# The Euclidean normaliser and the number of equivalent structure descriptions

Let $G$ be the full symmetry group of a crystal structure, $T$ its translation lattice and $N$ its Euclidean normaliser. A translation $p$ belongs to $N$ if and only if $(W-I)p\in T$ for every linear part $W$ of $G$. The number of equivalent coordinate sets of the structure is the index $[N:G]$. This index is 8 for $P\bar1$, $P2_1/c$ and $Pnma$ with general metric, 2 for $Pm\bar3m$ and $Fm\bar3m$, and 8 for $F\bar43m$, where four origin shifts combine with an inversion.

### 1. At "symmetry group": the conventions

Points are columns $x$ of fractional coordinates in a conventional cell with metric tensor $g$. An isometry is a pair $(A,p)$ acting as $x\mapsto Ax+p$, with $A^{\mathsf T}gA=g$. It is proper if $\det A=1$ and improper if $\det A=-1$. The right-hand factor of a product acts first, so that

$$(A,p)(B,r)=(AB,\;Ar+p),\qquad (A,p)^{-1}=(A^{-1},\,-A^{-1}p).\tag{1}$$

The lattice $T$ contains all columns $t$ with $(I,t)\in G$, centring translations included. The linear parts $W$ of the elements of $G$ form the finite point group $P$. Two elements with the same linear part differ by a translation in $T$. We therefore choose one column $w(W)$ for each $W$ and write the elements of $G$ as $(W,\,w(W)+t)$. By (1), conjugating $(I,t)$ with $(W,w)$ gives $(I,Wt)$, so $WT=T$.

A structure $S$ is a three-dimensionally periodic set of points, finitely many per cell, each labelled with a chemical species. Its group $\mathrm{Sym}(S)$ consists of all isometries that carry every atom onto an atom of the same species. The word "full" in the statement is the premise $\mathrm{Sym}(S)=G$.

### 2. At "equivalent coordinate sets": what is counted

A *description* of $S$ is an image $nS$ under an isometry $n$, proper or improper, whose symmetry group is again $G$, with the same matrices and the same translation columns. The columns of $nS$ can also be read as the coordinates of the unmoved atoms in a frame that has been moved by $n^{-1}$. Because $n$ is an isometry, that frame has the same cell edges and angles.

Two lists of coordinates count as the same description when they generate the same labelled set of points. Reordering a list, adding a lattice vector to an atom or replacing an atom by one of its images under $G$ therefore produces no new description.

### 3. At "normaliser": why this group enters

An isometry $\gamma$ leaves $nS$ invariant when $\gamma nS=nS$, which is equivalent to $n^{-1}\gamma nS=S$. Hence

$$\mathrm{Sym}(nS)=n\,\mathrm{Sym}(S)\,n^{-1}=nGn^{-1}.$$

The image $nS$ is thus a description if and only if $n$ lies in

$$N=\{\,n\text{ an isometry}:\ nGn^{-1}=G\,\}.\tag{2}$$

This set is the Euclidean normaliser. If two isometries conjugate $G$ onto itself, so do their product and their inverses, and $N$ is a group. It contains $G$, and by its definition $G$ is a normal subgroup of it. The definition involves $G$ and the metric, and makes no reference to the atomic positions.

### 4. At "is the index": the counting step

Take $n_1,n_2\in N$. They give the same description when $n_1S=n_2S$, that is, when $n_2^{-1}n_1$ leaves $S$ invariant. The premise $\mathrm{Sym}(S)=G$ turns this into

$$n_1S=n_2S\iff n_2^{-1}n_1\in G\iff n_1G=n_2G .$$

Read from right to left, this chain shows that the assignment $nG\mapsto nS$ is well defined. Read from left to right, it shows that different cosets give different descriptions. Comment 3 shows that every description is reached. The assignment is a bijection, and the number of descriptions is

$$\nu=[N:G].\tag{3}$$

If $G$ is a proper subgroup of $\mathrm{Sym}(S)$, the elements of $N$ that fix $S$ form the group $N\cap\mathrm{Sym}(S)$. The same argument then gives $[N:N\cap\mathrm{Sym}(S)]$ distinct sets $nS$ with $n\in N$. This is smaller than $[N:G]$ whenever one of the additional symmetry operations lies in $N$ and $[N:G]$ is finite.

### 5. At "belongs to $N$": the conjugation written out

Let $n=(A,p)$. Two applications of (1) give

$$n(W,w)n^{-1}=(AW,\;Aw+p)(A^{-1},\,-A^{-1}p)=\bigl(W',\;Aw+(I-W')p\bigr),\tag{4}$$

where $W'=AWA^{-1}$. For $W=I$ and $w=t$ the result is $(I,At)$, so the translations of $G$ are mapped onto themselves when $AT=T$. The linear parts are mapped onto themselves when $APA^{-1}=P$. Finally, the translation column in (4) has to be one that accompanies $W'$ in $G$. The three necessary conditions are

$$AT=T,\qquad APA^{-1}=P,\qquad Aw(W)+(I-W')p-w(W')\in T\quad\text{for all }W\in P.\tag{5}$$

They are also sufficient. By the first and third, the whole family $(W,\,w(W)+T)$ is mapped onto the whole family $(W',\,w(W')+T)$. By the second, $W'$ runs through $P$ when $W$ does.

### 6. At "$(W-I)p\in T$": where screw and glide parts go

For a pure translation $A=I$, and so $W'=W$. The first two conditions in (5) are then satisfied, and in the third $w(W)$ cancels. Since $T$ contains the negative of each of its vectors, the translations of $N$ form the group

$$L=\{\,p:\ (W-I)p\in T\ \text{ for all }W\in P\,\}.\tag{6}$$

The cancellation means that $L$ is determined by $P$ and $T$, whatever the screw and glide components are. From $WT=T$ it follows that $T\subseteq L$.

It is enough to impose (6) on generators of $P$, because

$$(W_1W_2-I)p=W_1(W_2-I)p+(W_1-I)p .$$

If the condition holds for $W_1$ and $W_2$, both terms on the right lie in $T$. Every element of the finite group $P$ is a product of generators, so induction on the number of factors completes the argument.

### 7. At "the number": when it is finite

Suppose that a nonzero vector $v$ is fixed by all of $P$. Then $(W-I)\lambda v=0$ for every real $\lambda$, and $L$ contains a whole line. The origin can slide along this line, and the structure has a continuum of descriptions.

Suppose instead that no such vector exists, and put $Q=\sum_{W\in P}W$. Multiplication by an element of $P$ permutes the terms of this sum. The vector $Qp$ is therefore fixed by $P$ and must vanish. Summing the condition (6) over the $\lvert P\rvert$ elements of $P$ gives

$$\sum_{W\in P}(W-I)p=-\lvert P\rvert\,p\in T .$$

Thus $L$ lies between $T$ and the finer lattice $T/\lvert P\rvert$. It is itself a lattice, and $[L:T]\le\lvert P\rvert^3$.

### 8. At "$[N:G]$": the index has two factors

Let $H$ be the holohedry, the group of all linear isometries that map $T$ onto itself. It is finite, because each basis vector of $T$ must go to one of the finitely many lattice vectors of the same length. The linear parts of $N$ form a group $P_N$, and the first condition in (5) gives $P\subseteq P_N\subseteq H$.

Let $K$ consist of those elements of $N$ whose linear part lies in $P$. The map $(A,p)\mapsto A$ is a homomorphism of $N$ onto $P_N$, and $K$ is the preimage of $P$. Hence $[N:K]=[P_N:P]$.

An element of $K$, multiplied by the inverse of an element of $G$ with the same linear part, is a translation in $N$. Every element of $K$ therefore has the form $(I,p)\gamma$ with $p\in L$ and $\gamma\in G$. Two translations lie in the same coset of $G$ when their difference is in $T$, so $[K:G]=[L:T]$. Indices multiply along the chain $G\subseteq K\subseteq N$:

$$\nu=[L:T]\,[P_N:P].\tag{7}$$

The first factor counts origin shifts, and the second counts changes of orientation or handedness. If $P=H$, the second factor is 1 and the solutions of (6) give the whole count.

### 9. At "general metric": three groups with index 8

For $P\bar1$, $P2_1/c$ and $Pnma$ the lattice is $T=\mathbb Z^3$. Their point groups are, in this order, $\{\pm I\}$, the group $\{\pm I,\ \pm\,\mathrm{diag}(-1,1,-1)\}$, and the group of all eight diagonal matrices with entries $\pm1$. "General metric" is the premise that the lattice has no further linear isometries, so that $H=P$ in each case.

All three point groups contain $-I$, for which (6) demands $2p\in\mathbb Z^3$. Conversely, for a diagonal $W$ with entries $\pm1$, each component of $(W-I)p$ is either 0 or $-2p_i$, so this demand is sufficient. Each coordinate of $p$ can be 0 or $\tfrac12$ modulo 1, and $\nu=2^3=8$.

To identify $N$, put the origin on an inversion centre. Conjugation with $(-I,0)$ turns $(W,w)$ into $(W,-w)$, so $2w\in T$ and $w\in L$. The group $N=K$ then consists of all $(W,p)$ with $W\in P$ and $p\in L$. It is $P\bar1$, $P2/m$ or $Pmmm$, respectively, with all three cell edges halved.

The premise on the metric cannot be dropped. Let $P\bar1$ have three equal, mutually perpendicular cell edges, so that $H$ has the 48 elements found in comment 10. Every $A\in H$ commutes with $\pm I$, and $w=0$, so $(A,0)$ satisfies (5). Equation (7) then gives $8\cdot48/2$ descriptions, which is 192.

### 10. At the cubic symbols: lattices and generators

With cube edge $a$, the primitive lattice is $\mathbb Z^3$ and the face-centred lattice is

$$T_F=\{\tfrac12(m_1,m_2,m_3):\ m_i\in\mathbb Z,\ m_1+m_2+m_3\text{ even}\}.$$

In both lattices the vectors of length $a$ are the six vectors along the cube axes. For $T_F$ this follows because the integer solutions of $m_1^2+m_2^2+m_3^2=4$ are $(\pm2,0,0)$ and its permutations. An element of $H$ must permute these six vectors and is therefore a permutation matrix with signs. Every such matrix preserves both lattices. Thus $H=m\bar3m$, of order $3!\cdot2^3=48$.

The point group $\bar43m$ consists of the 24 matrices with an even number of minus signs. It is generated by

$$C:(x,y,z)\mapsto(z,x,y),\qquad M:(x,y,z)\mapsto(y,x,z),\qquad D:(x,y,z)\mapsto(-x,-y,z),$$

since $C$ and $M$ generate the six permutations, and $D$ with its conjugates generates the four even sign changes. Adding $-I$ gives $m\bar3m$. The three cubic space groups treated here are symmorphic, and we choose the origin so that $w=0$ for every $W$. For $p=(x,y,z)$ the vectors to be tested in (6) are

$$\begin{aligned}(C-I)p&=(z-x,\;x-y,\;y-z),\\ (M-I)p&=(y-x,\;x-y,\;0),\\ (D-I)p&=(-2x,\;-2y,\;0),\end{aligned}\tag{8}$$

together with $-2p$ when $-I$ belongs to $P$.

For $Pm\bar3m$ all four vectors must have integer components. The first makes $x$, $y$ and $z$ equal modulo 1, and the last makes their common value 0 or $\tfrac12$. Both choices satisfy the other two conditions. Since $P=H$, we obtain $\nu=2$, and $N$ is $Im\bar3m$ with edge $a$.

### 11. At $F\bar43m$: the four origin shifts

The components of the first two vectors in (8) sum to zero, so the parity condition of $T_F$ is met automatically. These vectors lie in $T_F$ when all differences of $x$, $y$ and $z$ are multiples of $\tfrac12$. The third vector lies in $T_F$ when $4x$ and $4y$ are integers with an even sum. Once $4x$ is an integer, this follows from the condition on the differences, because $4y-4x$ is even. Therefore

$$L=\{\tfrac14(m_1,m_2,m_3):\ m_i\text{ all even or all odd}\}.\tag{9}$$

The even triples form a primitive cubic lattice of edge $a/2$, and the odd triples are its body centres. A cube of edge $a$ contains $8\cdot2=16$ points of $L$ and 4 points of $T_F$, so $[L:T_F]=4$.

Put $q=(\tfrac14,\tfrac14,\tfrac14)$. The vector $2q=\tfrac12(1,1,1)$ has an odd sum and is not in $T_F$, whereas $4q$ is. Hence $q$ has order 4 modulo $T_F$, and the four origin shifts are $kq$ with $k=0,1,2,3$.

For $Fm\bar3m$ the generator $-I$ adds the condition $2kq\in T_F$, which holds for even $k$. The shifts 0 and $2q$ remain. With $P=H$ this gives $\nu=2$, and $N$ is $Pm\bar3m$ with edge $a/2$.

### 12. At "combine with an inversion": the second factor

For $F\bar43m$ the point group has index 2 in $H$, so (7) requires a test of the remaining linear parts. The inversion $(-I,0)$ preserves $T_F$ and commutes with every $W$. It meets the third condition in (5) because $w=0$ and $p=0$. It therefore lies in $N$, and $P_N=H$. Consequently

$$\nu=4\cdot\frac{48}{24}=8 .\tag{10}$$

The normaliser consists of all $(A,p)$ with $A\in m\bar3m$ and $p$ in the body-centred lattice (9). This is $Im\bar3m$ with edge $a/2$. One representative of each coset of $G$ is

$$n_{k,\varepsilon}=(\varepsilon I,\;kq),\qquad k=0,1,2,3,\quad\varepsilon=\pm1 .\tag{11}$$

The results of comments 9 to 12 are collected below, with a general metric in the first three rows.

| $G$ | $N$ | cell edges of $N$ | $[L:T]$ | $[P_N:P]$ | $\nu$ |
|---|---|---|---|---|---|
| $P\bar1$ | $P\bar1$ | halved | 8 | 1 | 8 |
| $P2_1/c$ | $P2/m$ | halved | 8 | 1 | 8 |
| $Pnma$ | $Pmmm$ | halved | 8 | 1 | 8 |
| $Pm\bar3m$ | $Im\bar3m$ | $a$ | 2 | 1 | 2 |
| $Fm\bar3m$ | $Pm\bar3m$ | $a/2$ | 2 | 1 | 2 |
| $F\bar43m$ | $Im\bar3m$ | $a/2$ | 4 | 2 | 8 |

### 13. At "equivalent": whether the hand changes

If $G$ contains an improper element $\gamma$, then $n$ and $n\gamma$ give the same description and have opposite determinants. Every description is then reached by a proper motion. In $F\bar43m$ the mirror $M$ is such an element. The inverted structure coincides with the structure turned by $-M$, a twofold rotation about $[1\bar10]$.

If all elements of $G$ are proper and $n\in N$ is improper, no proper motion $r$ satisfies $rS=nS$, since $r^{-1}n$ would be an improper element of $G$. In that case the count (3) includes the descriptions of both hands.

### 14. At "descriptions": their structure factors

Assume kinematic scattering by spherical atoms at rest, with scattering factors $f_j$ that depend on the species and on the length of the scattering vector. For a column $h$ of indices with $h^{\mathsf T}t$ an integer for all $t\in T$, define

$$F(h)=\sum_j f_j\exp(2\pi i\,h^{\mathsf T}x_j),$$

summed over one conventional cell. Each term depends on $x_j$ modulo $T$, and $n=(A,p)\in N$ permutes the classes modulo $T$. The structure factor of $nS$ is therefore obtained by substituting $Ax_j+p$ for $x_j$. Since $A^{\mathsf T}h$ has the same reciprocal-space length as $h$, the $f_j$ are unchanged, and

$$F_{nS}(h)=\exp(2\pi i\,h^{\mathsf T}p)\,F_S(A^{\mathsf T}h).\tag{12}$$

An origin shift changes phases and preserves every modulus. A linear part reassigns the indices, and the inversion exchanges $h$ with $-h$.

### 15. Numerical illustration: the eight descriptions of ZnS

Define four face-centred sets $X_j=jq+T_F$, with $j$ taken modulo 4. By (6), each is mapped onto itself by $F\bar43m$. Take ZnS in the ideal zincblende arrangement, with Zn on $X_0$ and S on $X_1$.

The premise of comment 4 has to be checked first. A symmetry operation must preserve the zinc lattice, so it has the form $(A,t)$ with $A\in H$ and $t\in T_F$. It preserves the sulfur set when $Aq-q\in T_F$. This holds for $A=W\in\bar43m$. For $A=-W$ the difference equals $-2q$ modulo $T_F$, which is not a lattice vector. The full group is therefore $F\bar43m$, and (10) applies.

The representative (11) sends $X_j$ to $X_{k+\varepsilon j}$. It puts Zn on $X_k$ and S on $X_{k+\varepsilon}$, which gives eight different ordered pairs. If both sets carried the same species, $(-I,q)$ would be an additional symmetry lying in $N$. The pairs would then be unordered and their number would fall to four, as comment 4 requires.

The allowed indices $h_1,h_2,h_3$ are all even or all odd, and the four atoms of each set scatter in phase. With $s=h_1+h_2+h_3$ we have $\exp(2\pi i\,h^{\mathsf T}q)=i^s$, so (12) gives

$$F_{k,\varepsilon}=4\,i^{ks}\left(f_{\rm Zn}+i^{\varepsilon s}f_{\rm S}\right).\tag{13}$$

Write each scattering factor as $f=u+iv$ with real $u$ and $v$. For the reflection 111, $s=3$ and $i^{\varepsilon s}=-\varepsilon i$. The bracket in (13) becomes $(u_{\rm Zn}+\varepsilon v_{\rm S})+i(v_{\rm Zn}-\varepsilon u_{\rm S})$, and

$$\lvert F_{k,\varepsilon}\rvert^2=16\left(\lvert f_{\rm Zn}\rvert^2+\lvert f_{\rm S}\rvert^2-2\varepsilon\Delta\right),\qquad \Delta=v_{\rm Zn}u_{\rm S}-u_{\rm Zn}v_{\rm S}.\tag{14}$$

As assumed model parameters at this reflection, in electron units, take $u_{\rm Zn}$ = 30, $v_{\rm Zn}$ = 2, $u_{\rm S}$ = 16 and $v_{\rm S}$ = 0.5. The amplitudes below belong to this model. Each atom is listed by the coordinate $x$ of its representative $(x,x,x)$.

| $k$ | $\varepsilon$ | Zn | S | $\mathrm{Re}\,F(111)$ | $\mathrm{Im}\,F(111)$ | $\lvert F(111)\rvert$ |
|---|---|---|---|---|---|---|
| 0 | +1 | 0 | 1/4 | 122.0 | -56.0 | 134.2 |
| 1 | +1 | 1/4 | 1/2 | -56.0 | -122.0 | 134.2 |
| 2 | +1 | 1/2 | 3/4 | -122.0 | 56.0 | 134.2 |
| 3 | +1 | 3/4 | 0 | 56.0 | 122.0 | 134.2 |
| 0 | −1 | 0 | 3/4 | 118.0 | 72.0 | 138.2 |
| 1 | −1 | 1/4 | 0 | 72.0 | -118.0 | 138.2 |
| 2 | −1 | 1/2 | 1/4 | -118.0 | -72.0 | 138.2 |
| 3 | −1 | 3/4 | 1/2 | -72.0 | 118.0 | 138.2 |

Each step in $k$ multiplies $F(111)$ by $-i$, so the four origins give four different phases at one modulus. Here $\Delta$ = 17 is positive, and the descriptions with $\varepsilon=-1$ have the larger intensity. By (14), the difference of the two intensities divided by their mean is $4\Delta/(\lvert f_{\rm Zn}\rvert^2+\lvert f_{\rm S}\rvert^2)$, which is 5.86 %. For real scattering factors $\Delta$ vanishes and all eight moduli coincide.

Equation (14) splits the eight moduli into two sets of four, plotted here against $v_{\rm Zn}$ with $u_{\rm Zn}$ = 30, $u_{\rm S}$ = 16 and $v_{\rm S}$ = 0.5 held fixed. Each curve stands for all four origins, and the two cross at $v_{\rm Zn}$ = 0.94, where $f_{\rm Zn}$ and $f_{\rm S}$ have the same phase and $\Delta=0$ although neither is real. The descriptions with $\varepsilon=-1$ have the larger modulus to the right of this point, as in the table, and the smaller one to the left.

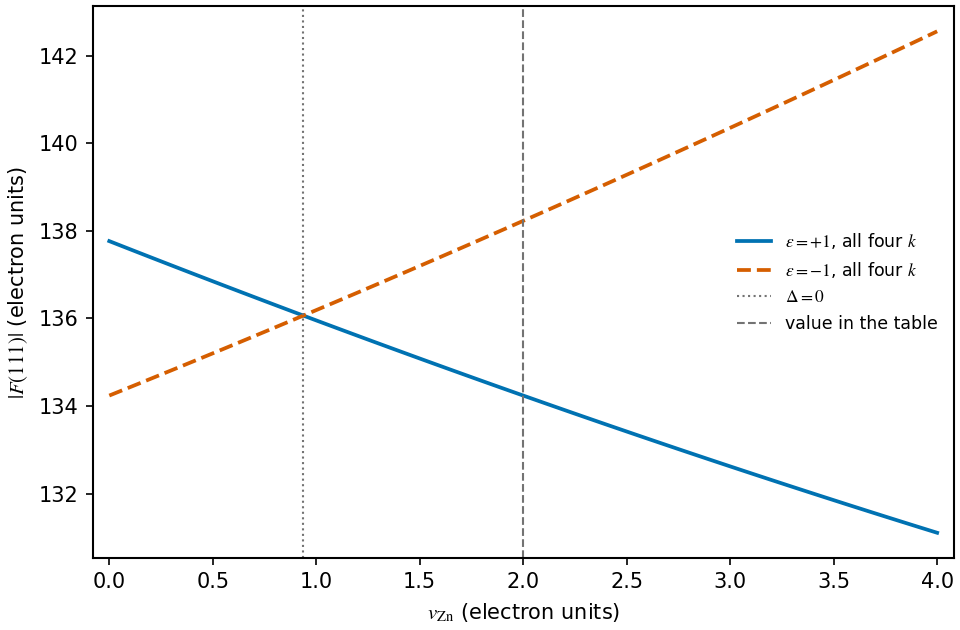

With the indexing held fixed, the model's 111 intensity thus distinguishes the two values of $\varepsilon$, which are the factor $[P_N:P]=2$, and leaves free the four origins, which are the factor $[L:T]=4$. The eight different amplitudes belong to the $[N:G]=8$ descriptions of one structure.